# Nucleation flux through an irreversible Al–Ga–N oligomer ladder

## Model and conventions

- A monomer is a gas-phase unit with one metal atom, Al or Ga, and its nitrogen. An $n$-mer holds $n$ metal atoms.
- Total monomer concentration: $c=c_{\rm Al}+c_{\rm Ga}$, held fixed by supply. Al fraction of the monomers: $x=c_{\rm Al}/c$.
- Oligomers grow by adding one monomer at a time. No step runs backward, and oligomers do not join each other.
- The addition constant $k$ is the same for every size and composition. One oligomer gains monomers at rate $a=kc$.
- Every oligomer, from the dimer up, is lost at rate $L>0$, whatever its size and composition. Monomer loss is covered by the supply that fixes $c$.
- $J_n$ is the number of events per volume and time that form an $n$-mer, $n\ge 2$.
- Dimer convention: $J_2=kc^2$ counts events, and each event uses two monomers. By metal, the rates are $kc_{\rm Al}^2$ for Al–Al, $2kc_{\rm Al}c_{\rm Ga}$ for Al–Ga and $kc_{\rm Ga}^2$ for Ga–Ga. Their sum is $kc^2$.
- The local order is $\nu_n=\partial\ln J_n/\partial\ln c$ at fixed $k$ and $L$.

**Result.**

$$J_n=kc^2\left(\frac{kc}{kc+L}\right)^{n-2},\qquad \nu_n=2+(n-2)\frac{L}{kc+L}.$$

If $n$ is the size counted as a nucleus, $J_n$ is the nucleation flux.

**Model case.** The gas has $c=$ 2 × 10¹³ cm$^{-3}$ and $x=$ 0.3. Assumed parameters are $k=$ 10⁻¹¹ cm$^3$/s, $L=$ 300 s$^{-1}$ and a nucleus size $n=8$. Then $a=$ 200 s$^{-1}$. All numbers below belong to this model.

## Derivation A: population balance

**1. Balance with composition.** Let $N_{i,j}$ be the concentration of $i$-mers with $j$ Al atoms, and $J_{i,j}$ their formation rate. An oligomer leaves its class by growth or by loss:

$$\frac{dN_{i,j}}{dt}=J_{i,j}-(a+L)N_{i,j}.$$

It enters the next size by taking up Al or Ga:

$$J_{i+1,j}=a\left[xN_{i,j-1}+(1-x)N_{i,j}\right],$$

with $N_{i,j}=0$ for $j<0$ or $j>i$.

**2. Sum over composition.** With $N_i=\sum_j N_{i,j}$ and $J_i=\sum_j J_{i,j}$, the weights $x$ and $1-x$ add to 1:

$$\frac{dN_i}{dt}=J_i-(a+L)N_i,\qquad J_{i+1}=aN_i.$$

The total flux does not depend on $x$.

**3. Approach to the steady state.** Put $b=a+L$. The solution of the balance is

$$N_i(t)=N_i(0)e^{-bt}+\int_0^t e^{-bs}J_i(t-s)\,ds.$$

If $J_i(t)$ tends to a constant $J_i$, then $N_i(t)$ tends to $J_i/b$, and $J_{i+1}(t)$ tends to a constant too. Since $J_2=kc^2$ is constant, every rung settles in turn, from any finite starting populations.

**4. Recursion.** In the steady state

$$N_i=\frac{J_i}{a+L},\qquad J_{i+1}=pJ_i,\qquad p=\frac{kc}{kc+L}.$$

Going from the dimer to the $n$-mer takes $n-2$ such steps, so $J_n=kc^2p^{\,n-2}$.

**5. Order.** Take the logarithm:

$$\ln J_n=\ln k+2\ln c+(n-2)\left[\ln(kc)-\ln(kc+L)\right].$$

Differentiate with respect to $\ln c$:

$$\nu_n=2+(n-2)\left[1-\frac{kc}{kc+L}\right]=2+(n-2)\frac{L}{kc+L}.\qquad\blacksquare$$

**Values.** The model case has $p=$ 0.400.

| $n$ | $p^{\,n-2}$ | $J_n$ (cm$^{-3}$ s$^{-1}$) | $\nu_n$ |
|---|---|---|---|
| 2 | 1 | 4.00 × 10¹⁵ | 2 |
| 4 | 0.160 | 6.40 × 10¹⁴ | 3.20 |
| 6 | 0.0256 | 1.02 × 10¹⁴ | 4.40 |
| 8 | 0.00410 | 1.64 × 10¹³ | 5.60 |

**Limits.**

- For $kc/L\to0$: $J_n\to kc^2(kc/L)^{n-2}$ and $\nu_n\to n$.
- For $kc/L\to\infty$: $J_n\to kc^2$ and $\nu_n\to2$.

Step 5 of derivation A gives the local order $\nu_n$, plotted here against $c$ for three sizes $n$, with $k=$ 10⁻¹¹ cm$^3$/s and $L=$ 300 s$^{-1}$ held fixed. Each curve falls from $n$ at low concentration to 2 at high concentration. It is halfway between these limits at $kc=L$, which is $c=$ 3.00 × 10¹³ cm$^{-3}$.

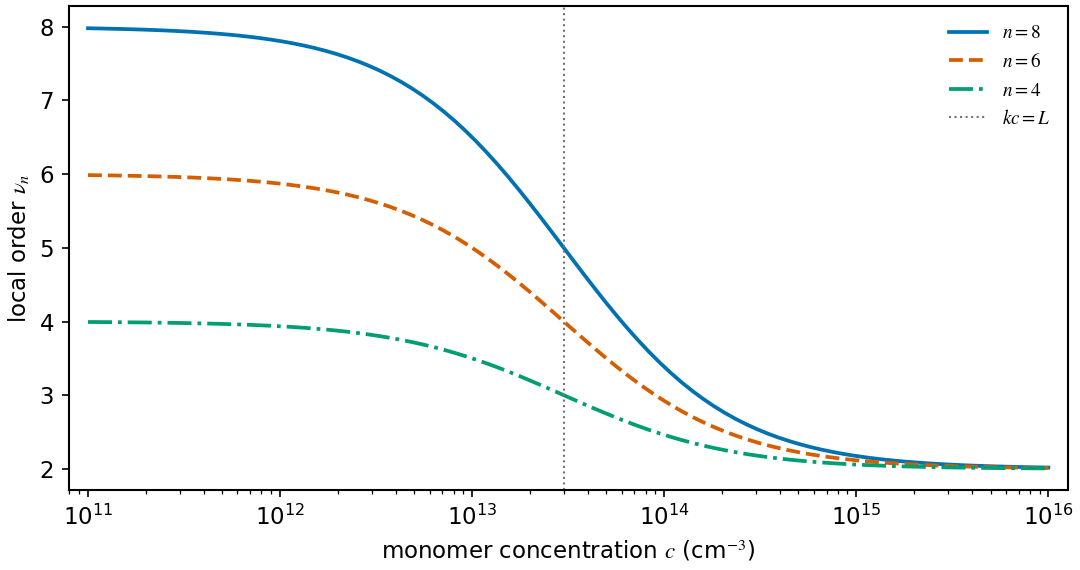

**Finite changes of $c$.** For $n>2$ the order falls as $c$ rises, because

$$\frac{\partial\nu_n}{\partial c}=-(n-2)\frac{kL}{(kc+L)^2}<0.$$

Doubling $c$ therefore multiplies $J_n$ by less than $2^{\nu_n(c)}$. For $n=8$ the factor is 34.0, against $2^{\nu_8}=$ 48.5.

**Composition of the $n$-mers.** The steady composition-resolved flux is binomial:

$$J_{n,j}=J_n\binom{n}{j}x^j(1-x)^{n-j}.$$

The three dimer rates have this form. If size $i$ has it, step 1 gives

$$J_{i+1,j}=pJ_i\,x^j(1-x)^{i+1-j}\left[\binom{i}{j-1}+\binom{i}{j}\right],$$

and the bracket is $\binom{i+1}{j}$. The fraction of new $n$-mers that contain both metals is $1-x^n-(1-x)^n$. For $n=8$ it is 94.2 %.

**Order in each metal.** $J_n$ depends on $c_{\rm Al}$ and $c_{\rm Ga}$ through their sum. Changing one at fixed value of the other gives

$$\frac{\partial\ln J_n}{\partial\ln c_{\rm Al}}=x\nu_n,\qquad \frac{\partial\ln J_n}{\partial\ln c_{\rm Ga}}=(1-x)\nu_n.$$

For $n=8$ these are 1.68 and 3.92.

**Supply that fixes $c$.** A dimer event uses two monomers and each later event uses one. The ladder consumes

$$Q=2J_2+\sum_{n=3}^{\infty}J_n=kc^2\left(2+\frac{p}{1-p}\right)=kc^2\left(2+\frac{kc}{L}\right).$$

In the model case $Q=$ 1.07 × 10¹⁶ cm$^{-3}$ s$^{-1}$. The supply must deliver this in addition to any other monomer loss.

## Derivation B: life history of one dimer

This route follows one dimer from its birth and uses no balance of populations.

**1. Growth clock.** Set the age $\tau=0$ at the birth of the dimer. Additions arrive at random, independently of each other, at constant rate $a$. They form a Poisson process. To become an $n$-mer the dimer needs $m=n-2$ additions. For $m\ge1$ the $m$-th one arrives at age $\tau$ with probability density

$$g_m(\tau)=\frac{a^m\tau^{m-1}}{(m-1)!}e^{-a\tau}.$$

This is the probability of $m-1$ additions before $\tau$, namely $(a\tau)^{m-1}e^{-a\tau}/(m-1)!$, times the rate $a$ of the next one.

**2. Loss clock.** Loss strikes at rate $L$, independently of growth. The oligomer is still present at age $\tau$ with probability $e^{-L\tau}$.

**3. Count the arrivals.** Dimers are born at the constant rate $kc^2$. An $n$-mer formed now at age $\tau$ stems from a dimer born a time $\tau$ ago. Add up all ages:

$$J_n=kc^2\int_0^\infty g_m(\tau)e^{-L\tau}\,d\tau.$$

**4. Integral.** Substitute $s=(a+L)\tau$:

$$\int_0^\infty g_m e^{-L\tau}d\tau=\left(\frac{a}{a+L}\right)^m\frac{1}{(m-1)!}\int_0^\infty s^{m-1}e^{-s}ds=\left(\frac{a}{a+L}\right)^m.$$

The last integral is $(m-1)!$. With $a=kc$ and $m=n-2$ this is the stated flux. For $n=2$ no addition is needed and $J_2=kc^2$.

**5. Order from the growth time.** Since $a$ is proportional to $c$,

$$\frac{\partial\ln g_m}{\partial\ln c}=m-a\tau.$$

Differentiate $J_n$ under the integral. The prefactor $c^2$ adds 2:

$$\nu_n=2+m-a\langle\tau\rangle,\qquad \langle\tau\rangle=\frac{\int_0^\infty\tau g_me^{-L\tau}d\tau}{\int_0^\infty g_me^{-L\tau}d\tau}.$$

Here $\langle\tau\rangle$ is the mean growth time of those dimers that reach size $n$. The weight is proportional to $\tau^{m-1}e^{-(a+L)\tau}$, so

$$\langle\tau\rangle=\frac{m!}{(a+L)^{m+1}}\cdot\frac{(a+L)^m}{(m-1)!}=\frac{m}{a+L}.$$

Insert it:

$$\nu_n=2+m-\frac{ma}{a+L}=2+(n-2)\frac{L}{kc+L}.\qquad\blacksquare$$

**Reading of the order.** The last term equals $L\langle\tau\rangle$, hence

$$\nu_n=2+L\langle\tau\rangle.$$

The order above 2 is the loss rate times the mean growth time of the survivors. For $n=8$, $\langle\tau\rangle=$ 12 ms. Without loss the mean time for the same six additions is $m/a=$ 30 ms. Loss thus selects the dimers that grow fast.

## What each route assumes

**Both routes**

- $c$, $k$ and $L$ are uniform in the volume and constant in time.
- $k$ and $L$ do not depend on $c$. The order would otherwise gain terms from their derivatives.
- Growth is irreversible and proceeds by single monomers.
- The dimer event rate is $kc^2$. If it is $k_1c^2$ with another constant $k_1$, the prefactor $k$ becomes $k_1$, while $p$ and $\nu_n$ stay the same.

**Route A**

- The loss from each size class is proportional to its present population, with no reference to age.
- The populations are steady. Step 3 derives this from constant $c$, $k$ and $L$.
- Equal constants for all sizes are used in the last step of the recursion. With $k_i$ and $L_i$ for the $i$-mer, the same balance gives

$$J_n=k_1c^2\prod_{i=2}^{n-1}\frac{k_ic}{k_ic+L_i},\qquad \nu_n=2+\sum_{i=2}^{n-1}\frac{L_i}{k_ic+L_i}.$$

**Route B**

- Additions to one oligomer are independent events at constant rate, and loss is independent of growth.
- Dimers have been born at a constant rate for all ages that contribute. If the gas holds no oligomers at $t=0$, the upper limit of the integral in step 3 is $t$, and $J_n(t)$ rises steadily to the stated value.
- Exponential loss enters through the factor $e^{-L\tau}$ alone. Another survival law $S(\tau)$, independent of growth, takes its place in step 3.

**A case that separates the routes.** Let every oligomer leave at the same age $T$ after the birth of its dimer, with no earlier loss. The loss from a size class then depends on age, and the rate law of route A does not apply. Route B has $S=1$ for $\tau<T$ and $S=0$ afterwards:

$$\frac{J_n}{kc^2}=\int_0^Tg_m\,d\tau=1-e^{-aT}\sum_{q=0}^{m-1}\frac{(aT)^q}{q!}.$$

Choose $T=1/L$, which equals the mean lifetime under exponential loss. For $n=8$ the fraction of dimers that reach the nucleus is 6.91 × 10⁻⁵, against 0.00410 for exponential loss. In this model the nucleation flux depends on the distribution of lifetimes as well as on their mean: the long-lived oligomers of the exponential law raise it.